\section*{Epitaxial thickness limit from mound steepening}

\subsection*{1. Conventions and premises}

Heights are counted in monolayers and lateral lengths in surface lattice spacings. The deposition rate $F$ is in monolayers per second, so $\theta=Ft$ is the deposited thickness in monolayers. In these units the smoothing coefficient $K$ has the unit s$^{-1}$, and slopes are pure numbers. Angle brackets denote the average over a square of side $L$ with periodic boundary conditions.

Premises:
\begin{enumerate}
\item Deposition is uniform. Desorption, overhangs and shot noise are left out.
\item On a mound flank, adatoms cannot cross a descending step and attach at once to an ascending one. No islands nucleate on flank terraces.
\item Curvature drives a linear smoothing current with a coefficient $K$ that does not depend on $F$.
\item The surface is laterally isotropic.
\item Epitaxy breaks down when the root-mean-square (rms) slope reaches a critical value $m_c$, which depends on neither $F$ nor temperature.
\end{enumerate}

\subsection*{2. The uphill current}

Take a flank of slope $m>0$ with steps one monolayer high. Its terraces have width $l=1/m$. Put the descending edge of a terrace at $x=0$ and the ascending step at $x=l$. With steps treated as immobile during adatom diffusion, the steady adatom density $n$ obeys
\begin{equation}
D n''+F=0,\qquad n'(0)=0,\qquad n(l)=0 ,
\end{equation}
where $D$ is the adatom diffusion coefficient. The first boundary condition blocks the descending edge; the second makes the ascending step a perfect sink. The solution is
\begin{equation}
n(x)=\frac{F}{2D}\,(l^2-x^2),\qquad j(x)=-Dn'(x)=Fx .
\end{equation}
The flux points towards the ascending step, that is, uphill. Its terrace average is
\begin{equation}
J=\frac1l\int_0^l Fx\,dx=\frac{Fl}{2}=\frac12\frac{F}{m}. \label{eq:J}
\end{equation}

This expression diverges at $m=0$, where the terrace picture of premise 2 does not apply. An interpolation with a small crossover slope $m_0$ removes the divergence. With $\mathbf m=\nabla h$,
\begin{equation}
\mathbf J_s=\frac F2\,\frac{\mathbf m}{|\mathbf m|^2+m_0^2}. \label{eq:Jreg}
\end{equation}
For $|\mathbf m|\gg m_0$ its magnitude tends to $F/(2|\mathbf m|)$. It vanishes at $\mathbf m=0$ and at no other finite slope. Hence no tilted facet has zero uphill current, and the current selects no slope.

\subsection*{3. Evolution equation}

Let the excess chemical potential be $-g\nabla^2h$ with stiffness $g>0$, and let the current be $-\Gamma$ times its gradient, with mobility $\Gamma>0$. The smoothing current is then $K\nabla\nabla^2h$ with $K=\Gamma g$. Mass conservation reads $\partial_t h=F-\nabla\cdot(\mathbf J_s+K\nabla\nabla^2h)$.

Subtract the mean height: $u=h-\langle h\rangle$. Since $\nabla u=\nabla h=\mathbf m$ and $\partial_t=F\partial_\theta$,
\begin{equation}
\partial_\theta u=-\frac12\nabla\cdot\left[\frac{\nabla u}{|\nabla u|^2+m_0^2}\right]-\frac KF\nabla^4u . \label{eq:evo}
\end{equation}
The rate and the smoothing coefficient enter through the ratio $K/F$.

\emph{Start of the instability.} For slopes far below $m_0$, the bracket becomes $\nabla u/m_0^2$. A mode of wavenumber $q$ then grows per unit time at the rate
\begin{equation}
\sigma(q)=\frac12\frac{F}{m_0^2}q^2-Kq^4 .
\end{equation}
Setting $\sigma'(q)=0$ with $q>0$ gives $q_*^2=F/(4Km_0^2)$. The fastest-growing period is
\begin{equation}
\lambda_0=\frac{2\pi}{q_*}=4\pi m_0\sqrt{K/F}. \label{eq:lam0}
\end{equation}

\subsection*{4. Slope and period of a stationary ridge array}

Consider a profile that varies along $x$ alone, has period $\lambda$ and satisfies $m(x+\lambda/2)=-m(x)$. In a stationary state the total current is constant in $x$. The symmetry reverses its sign, so the constant is zero. For $m_0\to0$,
\begin{equation}
K m''+\frac12\frac{F}{m}=0 . \label{eq:stat}
\end{equation}
Let $M$ be the largest slope, reached at $x=0$. Multiply by $m'$ and integrate:
\begin{equation}
m'^2=\frac FK\ln\frac Mm .
\end{equation}
On the side $x>0$, where $m$ decreases from $M$ to zero, write $m=Me^{-y^2}$ with $y\ge0$. Then $m'=-y\sqrt{F/K}$, and
\begin{equation}
\frac{dx}{dy}=\frac{dm/dy}{m'}=2\sqrt{\frac KF}\,M\,e^{-y^2},\qquad
x=M\sqrt{\frac{\pi K}{F}}\;\mathrm{erf}\,y .
\end{equation}
The slope vanishes as $y\to\infty$, a quarter period from the maximum. Therefore
\begin{equation}
\lambda=4\sqrt{\pi}\,M\sqrt{K/F}. \label{eq:lamM}
\end{equation}

The limit $m_0\to0$ is legitimate here. For finite $m_0$ the first integral is
\begin{equation}
m'^2=\frac12\frac{F}{K}\ln\frac{M^2+m_0^2}{m^2+m_0^2}.
\end{equation}
As $m_0$ decreases, $1/|m'|$ decreases at each $m$ between 0 and $M$ and remains integrable. Monotone convergence carries the quarter period to the value found above.

The mean square slope follows from the same substitution:
\begin{equation}
\langle m^2\rangle=\frac{\int_0^\infty M^2e^{-2y^2}\,e^{-y^2}dy}{\int_0^\infty e^{-y^2}dy}=\frac{M^2}{\sqrt3}. \label{eq:rmsM}
\end{equation}
Any $M>0$ is allowed, with a period proportional to it. At fixed $K/F$, a steeper stationary array is a coarser one.

\subsection*{5. Rescaling at thickness $\Theta$}

Choose a final thickness $\Theta$ and set
\begin{equation}
\theta=\Theta s,\qquad \mathbf x=\ell\boldsymbol\xi,\qquad u=\Theta^{1/2}\eta(\boldsymbol\xi,s),\qquad \ell=\left(\frac{K\Theta}{F}\right)^{1/4}. \label{eq:scale}
\end{equation}
The unit of slope becomes
\begin{equation}
G=\frac{\Theta^{1/2}}{\ell}=\left(\frac{F\Theta}{K}\right)^{1/4}.
\end{equation}
Now rescale \eqref{eq:evo} term by term:
\begin{itemize}
\item The left side is $\Theta^{-1/2}\partial_s\eta$.
\item The uphill term acquires the factor $1/(\ell G)=\Theta^{-1/2}$.
\item The smoothing term acquires $(K/F)\Theta^{1/2}/\ell^4=\Theta^{-1/2}$.
\end{itemize}
The common factor cancels. With derivatives taken in $\boldsymbol\xi$,
\begin{equation}
\partial_s\eta=-\frac12\nabla\cdot\left[\frac{\nabla\eta}{|\nabla\eta|^2+\mu^2}\right]-\nabla^4\eta,
\qquad \mu=\frac{m_0}{G}. \label{eq:free}
\end{equation}
At fixed $F$, $K$ and $m_0$, the remaining parameter $\mu$ tends to zero as $\Theta$ grows.

\emph{Scaling hypothesis.} Take $L\to\infty$ first and then $\Theta\to\infty$. At $s=1$ the averages $\langle\eta^2\rangle$, $\langle|\nabla\eta|^2\rangle$ and $\langle(\nabla^2\eta)^2\rangle$ tend to finite positive constants $w$, $A^2$ and $k$. These constants do not depend on the initial roughness, $F$, $K$ or $m_0$.

Returning to the original variables gives the asymptotic rms slope
\begin{equation}
m_{\rm rms}(\Theta)=A\left(\frac{F\Theta}{K}\right)^{1/4}. \label{eq:slope}
\end{equation}
The lateral scale $\ell$ grows as $\Theta^{1/4}$ and the height scale as $\Theta^{1/2}$. Their ratio gives the steepening exponent $1/4$.

\subsection*{6. A bound on the slope}

The hypothesis leaves $A$ open, but a roughness budget limits it. Define
\begin{equation}
W^2=\langle u^2\rangle,\qquad S=\langle|\nabla u|^2\rangle,\qquad C=\langle(\nabla^2u)^2\rangle .
\end{equation}
Multiply \eqref{eq:evo} by $u$, average, and integrate by parts. Periodicity removes the boundary terms:
\begin{equation}
\frac12\frac{dW^2}{d\theta}=\frac12\left\langle\frac{|\nabla u|^2}{|\nabla u|^2+m_0^2}\right\rangle-\frac KF C\;\le\;\frac12-\frac KF C . \label{eq:budget}
\end{equation}
One more integration by parts, followed by the Cauchy--Schwarz inequality, gives
\begin{equation}
S=-\langle u\nabla^2u\rangle\le W\,C^{1/2}. \label{eq:CS}
\end{equation}

\emph{Bound without the scaling hypothesis.} Let the initial roughness $W(0)$ tend to zero. Integrating \eqref{eq:budget} and using $C\ge0$ gives $W^2(\theta)\le\theta$. Keeping $C$ and using $W^2(\Theta)\ge0$ gives $\int_0^\Theta C\,d\theta\le\frac12(F\Theta/K)$. Apply Cauchy--Schwarz to the thickness integral of \eqref{eq:CS}:
\begin{equation}
\frac1\Theta\int_0^\Theta S\,d\theta\le
\left[\frac1\Theta\int_0^\Theta W^2d\theta\right]^{1/2}
\left[\frac1\Theta\int_0^\Theta C\,d\theta\right]^{1/2}
\le\frac12\left(\frac{F\Theta}{K}\right)^{1/2}. \label{eq:avg}
\end{equation}
The thickness-averaged mean square slope thus cannot grow with a power of $\Theta$ above $1/2$. This corresponds to an rms slope exponent of at most $1/4$.

\emph{Bound on $A$ with the scaling hypothesis.} Now $W^2/\Theta\to w$ and $(K/F)C\to k$. Integrate \eqref{eq:budget} from 0 to $\Theta$, divide by $\Theta/2$, and let $\Theta\to\infty$. The initial roughness drops out, and the thickness average of $(K/F)C$ has the same limit $k$ as the quantity itself. Hence
\begin{equation}
w\le1-2k,\qquad\text{or}\qquad k\le\frac{1-w}{2}.
\end{equation}
In scaled form \eqref{eq:CS} reads $A^2\le(wk)^{1/2}$, so that
\begin{equation}
A^4\le wk\le\frac{w(1-w)}{2}\le\frac18 . \label{eq:A}
\end{equation}
The last step uses the maximum of $w(1-w)$, which lies at $w=1/2$.

\subsection*{7. Epitaxial thickness}

Set $m_{\rm rms}=m_c$ in \eqref{eq:slope} and solve for the thickness:
\begin{equation}
\boxed{\;\Theta_{\rm epi}=B\,\frac{m_c^4K}{F},\qquad B=A^{-4}\ge8\;} \label{eq:epi}
\end{equation}
The result rests on premises 1--5 and the scaling hypothesis, with breakdown in the asymptotic regime.

For thermally activated smoothing, $K=K_0\exp[-E_K/(k_BT)]$ with constant $K_0$ and $E_K$,
\begin{equation}
\Theta_{\rm epi}=B\,\frac{m_c^4K_0}{F}\exp\left(-\frac{E_K}{k_BT}\right),\qquad
\frac{d\ln\Theta_{\rm epi}}{d(1/k_BT)}=-E_K .
\end{equation}
An Arrhenius plot of the thickness limit at fixed $F$ therefore yields the activation energy of $K$.

\emph{Halving the rate.} Let $F\to F/2$ at fixed temperature. Equations \eqref{eq:slope} and \eqref{eq:epi} give:
\begin{itemize}
\item The thickness limit doubles.
\item The time to breakdown, $\Theta_{\rm epi}/F$, becomes four times as long.
\item At equal thickness in the scaling regime, the rms slope is multiplied by $2^{-1/4}$.
\end{itemize}
The unknown constant $B$ cancels from these ratios. Premise 3 matters: if instead $K\propto F^p$, the thickness limit is multiplied by $2^{1-p}$, and for $p=1$ nothing is gained.

The gain can be exchanged for a lower temperature. The same $\Theta_{\rm epi}$ at half the rate requires half the smoothing coefficient:
\begin{equation}
\frac1{T'}=\frac1T+\frac{k_B\ln2}{E_K}. \label{eq:Tp}
\end{equation}

\subsection*{8. Illustration: halving the growth rate on Si(001)}

Consider an isotropic model of homoepitaxy on Si(001) at $T=$ 600 K. The rate is lowered from 0.5 to 0.250 monolayers per second. The model parameters are assumed: $K_0=$ 10¹¹ s$^{-1}$, $E_K=$ 0.8 eV, $m_c=$ 0.25 and $m_0=$ 0.02. The numbers below belong to this model.

The smoothing coefficient is $K=$ 1.91 × 10⁴ s$^{-1}$ at both rates. Using $B\ge8$ in \eqref{eq:epi} gives lower limits on the thickness and time at breakdown:

\begin{center}
\begin{tabular}{lcc}
 & initial rate & halved rate\\ \hline
$F$ (monolayers/s) & 0.5 & 0.250\\
least $\Theta_{\rm epi}$ (monolayers) & 1190 & 2380\\
least time to breakdown (s) & 2380 & 9530
\end{tabular}
\end{center}

The actual $\Theta_{\rm epi}$ of the model doubles as well, whatever the value of $B$. At equal thickness in the scaling regime, the slope at the halved rate is 0.841 times that at the initial rate.

Two length scales at the initial rate can be compared. Equation \eqref{eq:lam0} gives a starting period of 49.1 lattice spacings. A stationary ridge array with rms slope $m_c$ has, from \eqref{eq:lamM} and \eqref{eq:rmsM}, the period
\begin{equation}
\lambda_c=4\sqrt\pi\,3^{1/4}\,m_c\sqrt{K/F},
\end{equation}
which is 456 lattice spacings. The ratio $m_0^2/m_c^2$ is 0.00640, so at slope $m_c$ the interpolated current \eqref{eq:Jreg} lies below $\frac12(F/m_c)$ by 0.64 percent.

If the original thickness limit suffices, \eqref{eq:Tp} allows growth at the halved rate at $T'=$ 574 K, a reduction of 25.7 K. Halving the rate at constant temperature instead doubles the epitaxial thickness limit.

The exchange of the thickness gain for a lower temperature, \eqref{eq:Tp}, is illustrated by plotting the least $\Theta_{\rm epi}$ ($B=8$) against growth temperature at 0.5 and 0.250 monolayers per second, with $K_0=$ 10¹¹ s$^{-1}$, $E_K=$ 0.8 eV and $m_c=$ 0.25 held fixed. At 600 K the curve for the halved rate lies twice as high as that for the initial rate. Followed to lower temperature, it comes down to the original limit of 1190 monolayers at $T'=$ 574 K.

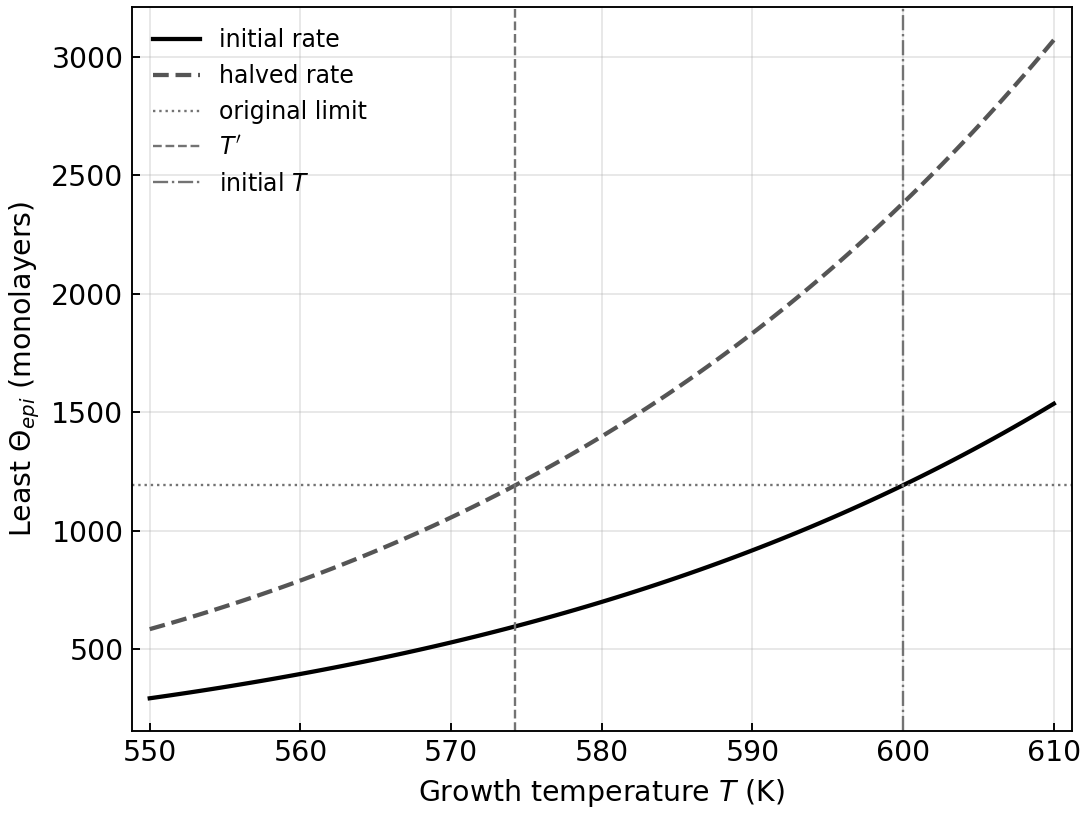

